Appendix. Orientation dependence of the dipolar second moment in cubic lattices

A.1 Premises and conventions

For like spins on a rigid cubic lattice, the second moment of the magnetic resonance line depends on the direction of the static field through the sum of the fourth powers of its direction cosines. This result and its coefficients are derived here from four premises.

(P1) N identical spins with quantum number I and gyromagnetic ratio γ are fixed at the sites of a simple cubic (sc), body-centred cubic (bcc) or face-centred cubic (fcc) lattice. Every site is occupied, and the nearest-neighbour distance is d. The limit N → ∞ is taken by enlarging the crystal at fixed shape.

(P2) The Hamiltonian consists of the Zeeman coupling to a uniform static field B₀ and the magnetic dipole–dipole coupling between the spins. It contains no quadrupolar or indirect spin–spin term.

(P3) The field is high: the dipolar coupling is treated in first-order degenerate perturbation theory on the Zeeman levels. The line considered is the one at the Larmor frequency ω₀ = γB₀.

(P4) The temperature T is high and the driving field is weak: the absorption is calculated to first order in 1/T and to lowest order in the driving field.

SI units are used. Spin operators are dimensionless, with [Iᶻ, Iˣ] = iIʸ and its cyclic permutations. Moments refer to angular frequency, so the second moment M₂ has the unit s⁻². We take γ > 0; for γ < 0 the raising and lowering operators exchange roles and M₂ is the same.

Two sets of axes occur. The spin axes x, y, z have z along B₀. The crystal axes 1, 2, 3 are the cube edges, and in them the unit vector along B₀ is l = (l₁, l₂, l₃), with l₁² + l₂² + l₃² = 1. The total spin is F = Σⱼ Iⱼ, with F⁺ = Fˣ + iFʸ and F⁻ = Fˣ − iFʸ. The symbol Σ(j<k) denotes a sum that counts each pair of sites once, and Σ(j≠k) a sum over ordered pairs.

A.2 The secular dipolar Hamiltonian

Let rⱼₖ be the distance between sites j and k, and uⱼₖ the unit vector joining them. By (P2) the Hamiltonian is

H = −ħω₀Fᶻ + H′,

H′ = (μ₀/4π) γ²ħ² Σ(j<k) [Iⱼ·Iₖ − 3(Iⱼ·uⱼₖ)(Iₖ·uⱼₖ)] / rⱼₖ³.  (A1)

By (P3) we need the matrix elements of H′ within each Zeeman level, that is, between states with the same eigenvalue of Fᶻ. A rotation of all spins through an angle φ about z multiplies a matrix element by exp(−iφΔ), where Δ is the difference between the two eigenvalues of Fᶻ. Averaging over φ therefore keeps the elements with Δ = 0 and removes the rest. Each term of (A1) is built from scalar products, so rotating the spins is equivalent to rotating uⱼₖ in the opposite sense. The required average is thus an average over the azimuth of uⱼₖ.

In the spin axes write uⱼₖ = (sin θ cos φ, sin θ sin φ, cos θ), where θ = θⱼₖ is the angle between uⱼₖ and B₀. The averages of cos²φ and sin²φ are 1/2, and those of cos φ, sin φ and sin φ cos φ vanish. Hence

(Iⱼ·uⱼₖ)(Iₖ·uⱼₖ) → cos²θ IⱼᶻIₖᶻ + (1/2) sin²θ (IⱼˣIₖˣ + IⱼʸIₖʸ).

Since 1 − (3/2) sin²θ = −(1/2)(1 − 3cos²θ), the square bracket in (A1) becomes

(1 − 3cos²θ) [IⱼᶻIₖᶻ − (1/2)(IⱼˣIₖˣ + IⱼʸIₖʸ)] = (1/2)(1 − 3cos²θ)(3IⱼᶻIₖᶻ − Iⱼ·Iₖ).

The retained, or secular, part of H′ is therefore ħV, with

V = Σ(j<k) Dⱼₖ (3IⱼᶻIₖᶻ − Iⱼ·Iₖ),  (A2)

Dⱼₖ = (μ₀/4π) γ²ħ (1 − 3cos²θⱼₖ) / (2rⱼₖ³).  (A3)

The couplings Dⱼₖ = Dₖⱼ are angular frequencies. By construction V commutes with Fᶻ.

A.3 The second moment as a trace

Choose common eigenstates |n⟩ of Fᶻ and V, and call the eigenvalues of V vₙ. A weak field along x that oscillates at frequency ω couples to Fˣ = (F⁺ + F⁻)/2. Absorption lowers Fᶻ by one unit, so a transition from |n⟩ to |m⟩ occurs at ω = ω₀ + vₘ − vₙ. By the golden rule its rate is proportional to |⟨m|F⁻|n⟩|².

To first order in 1/T the population difference between the two states is proportional to ω/T, with the same coefficient for every pair of states. Each transition absorbs the energy ħω. The absorbed power divided by ω² is thus proportional to

Σ(m,n) |⟨m|F⁻|n⟩|² δ(Ω − vₘ + vₙ),  (A4)

where Ω = ω − ω₀. This function, normalised to unit area, defines the line shape f(Ω).

A rotation of all spins through π about x leaves V unchanged and interchanges F⁺ and F⁻. The distribution (A4) is therefore unchanged when F⁻ is replaced by F⁺. The identity |⟨m|F⁺|n⟩|² = |⟨n|F⁻|m⟩|² shows that the same replacement turns Ω into −Ω. It follows that f is even in Ω: the first moment vanishes and the line is centred at ω₀.

The operators F⁺ and F⁻ connect different ordered pairs of states, so no cross terms occur in |⟨m|Fˣ|n⟩|². As they give the same distribution, the line shape can be written

f(Ω) = Σ(m,n) |⟨m|Fˣ|n⟩|² δ(Ω − vₘ + vₙ) / Tr[(Fˣ)²].

The second moment is M₂ = ∫ Ω² f(Ω) dΩ. The commutator [V, Fˣ] has the matrix elements (vₘ − vₙ)⟨m|Fˣ|n⟩, and the factor vₘ − vₙ changes sign when m and n are interchanged. Consequently

M₂ = Σ(m,n) (vₘ − vₙ)² |⟨m|Fˣ|n⟩|² / Tr[(Fˣ)²] = −Tr([V, Fˣ]²) / Tr[(Fˣ)²].  (A5)

A trace is independent of the basis. We can therefore evaluate (A5) with products of single-spin states, without finding the eigenstates of V.

A.4 Evaluation of the traces

The scalar product Iⱼ·Iₖ is invariant under a common rotation of the spins and commutes with Fˣ. For the other term of (A2), the commutation rule gives

[IⱼᶻIₖᶻ, Fˣ] = i(IⱼʸIₖᶻ + IⱼᶻIₖʸ).

Using the symmetry of Dⱼₖ to combine the two terms into a sum over ordered pairs, we find

[V, Fˣ] = 3i Σ(j≠k) Dⱼₖ IⱼʸIₖᶻ.  (A6)

Let ⟨A⟩ denote the trace of an operator A divided by the dimension (2I + 1)ᴺ of the spin space. For a product of operators on different spins, this normalised trace factorises. A single spin component has zero trace, and so has a product of two different components of one spin, because in each case a rotation through π about a suitable axis reverses the sign of the operator. The squares of the three components have equal traces and add up to I(I + 1), so

⟨(Iⱼˣ)²⟩ = ⟨(Iⱼʸ)²⟩ = ⟨(Iⱼᶻ)²⟩ = X, with X = I(I + 1)/3.

In the denominator of (A5) the cross terms between different spins vanish, which leaves

⟨(Fˣ)²⟩ = NX.  (A7)

The square of (A6) contains products of two operators of the form IⱼʸIₖᶻ, and there are three cases. If the two pairs of sites differ, some spin occurs once and the trace is zero. If they are the same pair in opposite order, each spin carries a product of its y and z components and the trace is again zero. If they are the same ordered pair, the normalised trace is X². Therefore

−⟨[V, Fˣ]²⟩ = 9X² Σ(j≠k) Dⱼₖ².  (A8)

Dividing (A8) by (A7) gives

M₂ = 3I(I + 1) (1/N) Σ(j≠k) Dⱼₖ².  (A9)

The terms are bounded by a constant times r⁻⁶, while the number of sites in a shell of fixed thickness grows as r². The sum over k therefore converges. As N → ∞, the fraction of sites within any fixed distance of the surface tends to zero, and all interior sites are equivalent by translation. The average over j in (A9) may then be replaced by its value for one site, taken as the origin of an infinite lattice. Inserting (A3) yields the Van Vleck formula

M₂ = (3/4) (μ₀/4π)² γ⁴ħ² I(I + 1) Σₖ (1 − 3cos²θₖ)² / rₖ⁶,  (A10)

where k runs over all sites other than the origin.

A.5 Reduction by cubic symmetry

Introduce the scale

C = (μ₀/4π)² γ⁴ħ² I(I + 1) / d⁶  (A11)

and give each site the weight w = (d/r)⁶. Let u = (u₁, u₂, u₃) be the unit vector from the origin to the site, now in the crystal axes, so that cos θ = l·u. With the site index suppressed, (A10) reads

M₂ = (3/4) C Σ w [1 − 6(l·u)² + 9(l·u)⁴].  (A12)

Define two pure numbers that characterise the lattice, and one function of the field direction:

S = Σ w,  Q = Σ w (u₁⁴ + u₂⁴ + u₃⁴),  Λ = l₁⁴ + l₂⁴ + l₃⁴.  (A13)

Each of the three lattices is mapped onto itself by reversing the sign of any one coordinate and by permuting the coordinates. These operations preserve w. The sign reversals make every weighted sum vanish that contains an odd power of u₁, u₂ or u₃. The permutations make the remaining sums independent of the labelling of the axes. From u₁² + u₂² + u₃² = 1 and the definition of Q we obtain

Σ w u₁² = S/3,  Σ w u₁⁴ = Q/3.

Squaring the normalisation of u gives

1 = u₁⁴ + u₂⁴ + u₃⁴ + 2(u₁²u₂² + u₂²u₃² + u₃²u₁²).

Its weighted sum is S = Q + 6 Σ w u₁²u₂², so that

Σ w u₁²u₂² = (S − Q)/6.

The same identity applied to l gives l₁²l₂² + l₂²l₃² + l₃²l₁² = (1 − Λ)/2.

We now expand the powers of l·u in (A12) and keep the terms that are even in every component of u. The quadratic term is independent of the field direction:

Σ w (l·u)² = (S/3)(l₁² + l₂² + l₃²) = S/3.  (A14)

In the fourth power, each mixed term of the type l₁²l₂²u₁²u₂² has the multinomial coefficient 6. Hence

Σ w (l·u)⁴ = (Q/3)Λ + 6 · [(S − Q)/6] · (1 − Λ)/2 = (S − Q)/2 + (5Q − 3S)Λ/6.  (A15)

With (A14) and (A15), the sum in (A12) equals

S − 2S + (9/2)(S − Q) + (3/2)(5Q − 3S)Λ = (1/2)(7S − 9Q) + (3/2)(5Q − 3S)Λ.

Multiplication by 3C/4 gives the result, valid under (P1) to (P4):

M₂ = a + b (l₁⁴ + l₂⁴ + l₃⁴),  (A16)

a = (3/8)(7S − 9Q) C,  b = (9/8)(5Q − 3S) C.  (A17)

The form of (A16) follows from the cubic symmetry. The type of lattice enters through S and Q, and the spin, the gyromagnetic ratio and the spacing enter through C.

A.6 Consequences of the angular form

The identity for l used above shows that Λ ≤ 1, with equality when B₀ lies along a cube edge. The identity

Λ − 1/3 = (l₁² − 1/3)² + (l₂² − 1/3)² + (l₃² − 1/3)²

shows that Λ ≥ 1/3, with equality when B₀ lies along a body diagonal. Because M₂ is linear in Λ, its extremes occur along [100] and [111], and the sign of b decides which is the maximum. Along the face diagonal [110], Λ = 1/2. Eliminating a and b among these three directions gives a relation common to the three lattices:

M₂[100] + 3M₂[111] = 4M₂[110].  (A18)

The second moment is constant when the field turns within the (111) plane. In that plane l₁ + l₂ + l₃ = 0, and squaring this condition gives l₁l₂ + l₂l₃ + l₃l₁ = −1/2. Squaring once more gives

l₁²l₂² + l₂²l₃² + l₃²l₁² + 2l₁l₂l₃(l₁ + l₂ + l₃) = 1/4.

The last term on the left vanishes, so (1 − Λ)/2 = 1/4. Thus Λ = 1/2 and M₂ = M₂[110] for every direction perpendicular to [111].

Consider next a powder of randomly oriented grains, each treated as an infinite crystal. The lines of all grains are centred at ω₀, so the second moment of the powder is the average of (A16) over directions. On the unit sphere each direction cosine is uniformly distributed between −1 and 1. The mean of its fourth power is 1/5, and the mean of Λ is 3/5. In a + 3b/5 the terms in Q cancel, leaving

M₂(powder) = (3/5) S C,  M₂ = M₂(powder) + b(Λ − 3/5).  (A19)

A.7 The lattice sums

Label the sites by integer triples p = (p₁, p₂, p₃), with position vector d p/√κ. Here κ is the value of |p|² for a nearest neighbour. The allowed triples are:

sc: all triples, with κ = 1;
bcc: triples whose entries are all even or all odd, with κ = 3;
fcc: triples with p₁ + p₂ + p₃ even, with κ = 2.

By (A13) and the equivalence of the three axes,

S = κ³ Σ 1/|p|⁶,  Q = 3κ³ Σ p₁⁴/|p|¹⁰,

where the origin is omitted. Euler's integral for the gamma function, with t running from 0 to ∞, gives

1/|p|⁶ = (1/2) ∫ t² exp(−t|p|²) dt,  1/|p|¹⁰ = (1/24) ∫ t⁴ exp(−t|p|²) dt.

All terms are non-negative, so summation and integration may be interchanged:

S = (κ³/2) ∫ t² [G₀(t) − 1] dt,  Q = (κ³/8) ∫ t⁴ G₄(t) dt.  (A20)

Here G₀ = Σ exp(−t|p|²) and G₄ = Σ p₁⁴ exp(−t|p|²) are summed over all allowed triples, including the origin. The subtracted 1 removes the origin from G₀, and the origin contributes zero to G₄.

The exponential factorises into three one-dimensional factors. Let E(t) be the sum of exp(−ts²) over all even integers s, and U(t) the same sum over all odd integers. Differentiating twice with respect to t, denoted by a double prime, inserts a factor s⁴. An fcc triple has either three even entries or one even and two odd entries. Sorting the allowed triples by parity therefore gives

sc: G₀ = (E + U)³,  G₄ = (E″ + U″)(E + U)²;
bcc: G₀ = E³ + U³,  G₄ = E″E² + U″U²;
fcc: G₀ = E³ + 3EU²,  G₄ = E″(E² + U²) + 2U″EU.

For small t we transform the series by the Poisson summation formula, with q running over all integers:

E = (1/2)√(π/t) Σ exp(−q²ξ),  U = (1/2)√(π/t) Σ cos(πq) exp(−q²ξ),

where ξ = π²/(4t). We split the integrals (A20) at t₀ = 1/10 and keep the term q = 0 below that point. Relative to it, the terms q = ±1 together have the magnitude 2exp(−ξ) in E and U, and 2(1 − 4ξ + 4ξ²/3)exp(−ξ) in their second derivatives. At t₀ these ratios are 3.8 × 10⁻¹¹ and 2.7 × 10⁻⁸, and both decrease as t decreases.

With the term q = 0 we have E = U = (1/2)√(π/t) and E″ = U″ = 3E/(4t²). Then G₀ = ρ(π/t)^(3/2) and G₄ = 3G₀/(4t²), where ρ = 1, 1/4 and 1/2 for sc, bcc and fcc. Integrating these powers from 0 to t₀ gives the working formulas

S = κ³ [(ρ/3)(πt₀)^(3/2) − t₀³/6 + (1/2) ∫ t² (G₀ − 1) dt],

Q = κ³ [(ρ/16)(πt₀)^(3/2) + (1/8) ∫ t⁴ G₄ dt],  (A21)

in which the remaining integrals start at t₀. They are evaluated by quadrature up to t = 50, using the defining series of E and U with |s| ≤ 16. Together with (A17), this gives the following values.

Lattice | S | Q | a/C | b/C
sc | 8.402 | 7.253 | -2.42 | 12.44
bcc | 12.254 | 6.184 | 11.29 | -6.57
fcc | 14.454 | 7.691 | 11.99 | -5.52

For the simple cubic lattice the result can be written

M₂ = 12.44 (μ₀/4π)² γ⁴ħ² I(I + 1) d⁻⁶ (l₁⁴ + l₂⁴ + l₃⁴ − 0.195).  (A22)

By (A17), one site contributes (9/8) w [5(u₁⁴ + u₂⁴ + u₃⁴) − 3] to b/C. The square bracket equals 2 for a site along a cube edge, −4/3 along a body diagonal and −1/2 along a face diagonal. The six nearest neighbours of sc, the eight of bcc and the twelve of fcc thus contribute 27/2, −12 and −27/4, and the complete sums in the table have the same signs. The second moment is therefore largest along [100] and smallest along [111] in sc. In bcc and fcc it is largest along [111] and smallest along [100].

How strongly does the second moment of each lattice vary as the field turns? The figure shows M₂/C from (A16) as B₀ turns through the angle ψ from the cube edge [100], past the body diagonal [111], to the face diagonal [011], so that Λ = cos⁴ψ + (1/2) sin⁴ψ. At ψ = 54.7° the sc curve has its minimum and the other two have their maxima; the ratio of the largest to the smallest value is 5.8 for sc, against 1.9 for bcc and 1.6 for fcc.

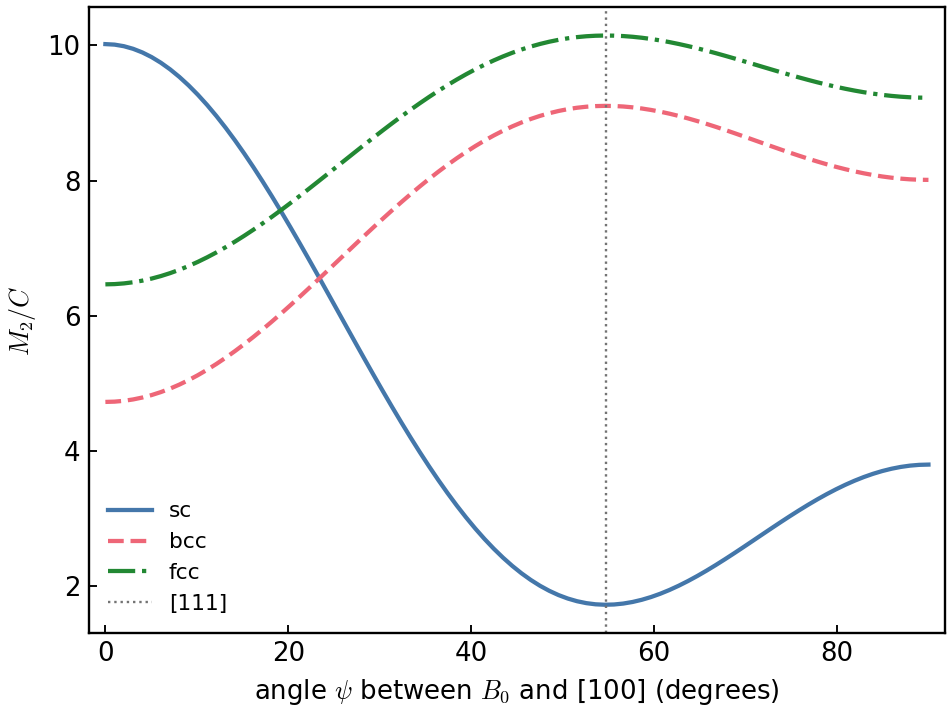

A.8 Numerical illustration: a model of ²⁷Al in fcc aluminium

We represent the ²⁷Al nuclei in aluminium by an fcc lattice of spins that obeys (P1) to (P4). The assumed parameters are the spin I = 2.5, the gyromagnetic ratio γ/2π = 11 MHz/T and the cube edge L = 0.40 nm. The widths that follow are those of this model.

The nearest-neighbour distance is d = L/√2 = 0.283 nm. The dipolar frequency (μ₀/4π)γ²ħ/d³ is then 2230 s⁻¹, and (A11) gives C = 4.34 × 10⁷ s⁻². With the fcc coefficients, (A16) becomes

M₂ = C (11.99 − 5.52 Λ).

The table lists M₂ and the root-mean-square width, expressed both as a frequency, √M₂/2π, and as a field, √M₂/γ.

Direction of B₀ | Λ | M₂/C | M₂ (s⁻²) | √M₂/2π (kHz) | √M₂/γ (mT)
[100] | 1 | 6.46 | 2.80 × 10⁸ | 2.66 | 0.242
[110] | 1/2 | 9.22 | 4.00 × 10⁸ | 3.18 | 0.289
[111] | 1/3 | 10.14 | 4.40 × 10⁸ | 3.34 | 0.303
powder | 3/5 | 8.67 | 3.76 × 10⁸ | 3.09 | 0.281

At B₀ = 7 T and T = 293 K, the expansion parameter of (P3), √M₂/ω₀, is at most 4.3 × 10⁻⁵. That of (P4), the ratio of ħω₀ to the thermal energy, is 1.3 × 10⁻⁵.

A uniform dilation of the lattice leaves S, Q and Λ unchanged and scales C as d⁻⁶. Take the compiled linear expansion coefficient of aluminium, α = 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL). Thermal expansion then lowers the second moment of the model at the relative rate 6α = 139 ppm/K, the same for every orientation.

The ratio of the largest to the smallest second moment is M₂[111]/M₂[100] = 1.57. Since C cancels, this ratio is a property of the fcc lattice and is independent of the three assumed parameters.

Finally, let the model crystal form the grains of a wiring film, each grain treated as infinite, with [111] along the film normal and an arbitrary rotation about that normal. With B₀ along the normal, every grain has Λ = 1/3 and the root-mean-square width is 3.34 kHz. With B₀ in the plane of the film, every grain has Λ = 1/2 by Section A.6, whatever its rotation, and the width is 3.18 kHz.